# What one more hole does in a warm Mott insulator

Consider a Mott insulator as a set of isolated sites with no hopping between them. Each site holds zero, one or two electrons, and double occupation costs an energy $U$. The mean filling is fixed at $1-x$ electrons per site, so $x$ counts the holes. The weight $W_{low}$ measures, summed over both spins, how readily the system accepts an extra electron that does not pay $U$. At nonzero temperature, some sites are empty and some doubly occupied even at $x=0$.

The grey dotted reference is a band insulator of non-interacting electrons, with holes in its valence band.

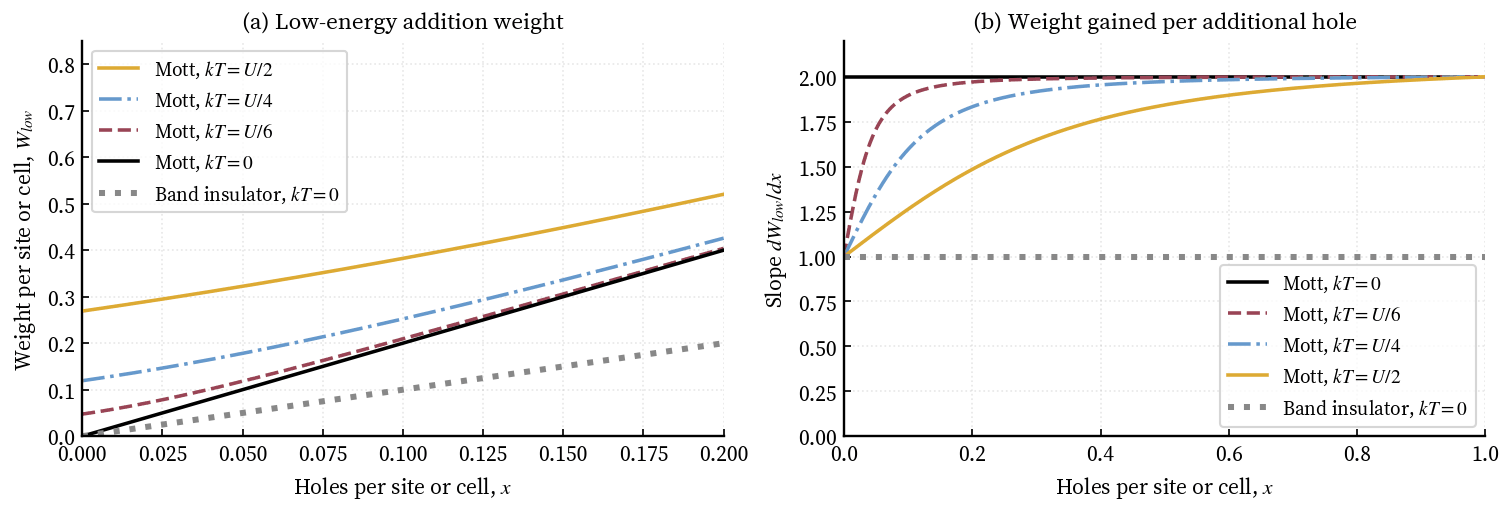

At the left edge of panel (b), the three warm Mott curves start on the band insulator's line, not on the black line of the cold Mott insulator. **Starting from $x=0$ at one of these nonzero temperatures, what does a small amount of doping do, on average per hole added?**

**A.** It adds one empty site and removes one singly occupied site, but heat leaves each empty site able to accept only one spin.

**B.** It adds half an empty site and removes half a doubly occupied site. The number of singly occupied sites does not change.

**C.** It adds one empty site and removes one singly occupied site. The doubly occupied sites are unaffected.

**D.** It turns one doubly occupied site into a singly occupied one. The number of empty sites does not change.

## Answer: B

All four options remove exactly one electron, so electron counting can't decide. The slope can, once we know what an empty site contributes: it accepts either spin without paying $U$, so $W_{low}=2p_0$, where $p_0$ is the fraction of empty sites. A starting slope of 1 therefore means half a new empty site per hole. The other half of the missing electron must come from doubly occupied sites, whose fraction is $p_d$, because $p_0-p_d=x$.

The even split follows from symmetry. At $x=0$, empty and doubly occupied sites are equally common, and doping with holes or with electrons changes the singly occupied fraction identically. That fraction is thus stationary at $x=0$. To first order $p_0+p_d$ stays fixed while $p_0-p_d$ grows by one per hole, so each changes by one half. This holds at any nonzero temperature, which is why the three curves share a starting point.

**Why not A?** It gives the right slope for the wrong reason. An empty site contains no electron that could block either spin, hot or cold. Temperature changes how many sites are empty, not what each can accept. The match with the band insulator is a coincidence of slopes: there, a hole in the filled band really is a single vacancy for one spin.

**Why not C?** This is the cold Mott insulator's rule, and it gives slope 2. If it also held when warm, the warm curves in panel (a) would run parallel to the black line. Instead the dark red one starts about 0.05 above it and has almost merged with it by $x=0.2$. That shrinking excess is $2p_d$: doping is removing the doubly occupied sites.

**Why not D?** With no new empty sites, $W_{low}$ would not grow, and the warm curves in panel (a) would start flat. They rise from the outset.

## How far the rule reaches

Answer B describes only the start of each curve. In panel (b), the slope passes 1.5 near $x=0.03$, 0.08 and 0.2 for $kT=U/6$, $U/4$ and $U/2$. Half the intercepts in panel (a) give the doubly occupied fractions at $x=0$: about 0.02, 0.06 and 0.13. The changeover thus comes when the added holes are comparable in number to the thermally created doubly occupied sites. Beyond it, few of these are left to remove, and C becomes a good approximation.

Cooling squeezes this region towards $x=0$ without lifting its starting slope. The order of limits therefore matters: approach $x=0$ first and the slope is 1; cool to zero temperature first, at any fixed $x>0$, and it is 2. For $U$ of a few electronvolts, the temperatures drawn are thousands of kelvin, so at room temperature this model would look like the black line.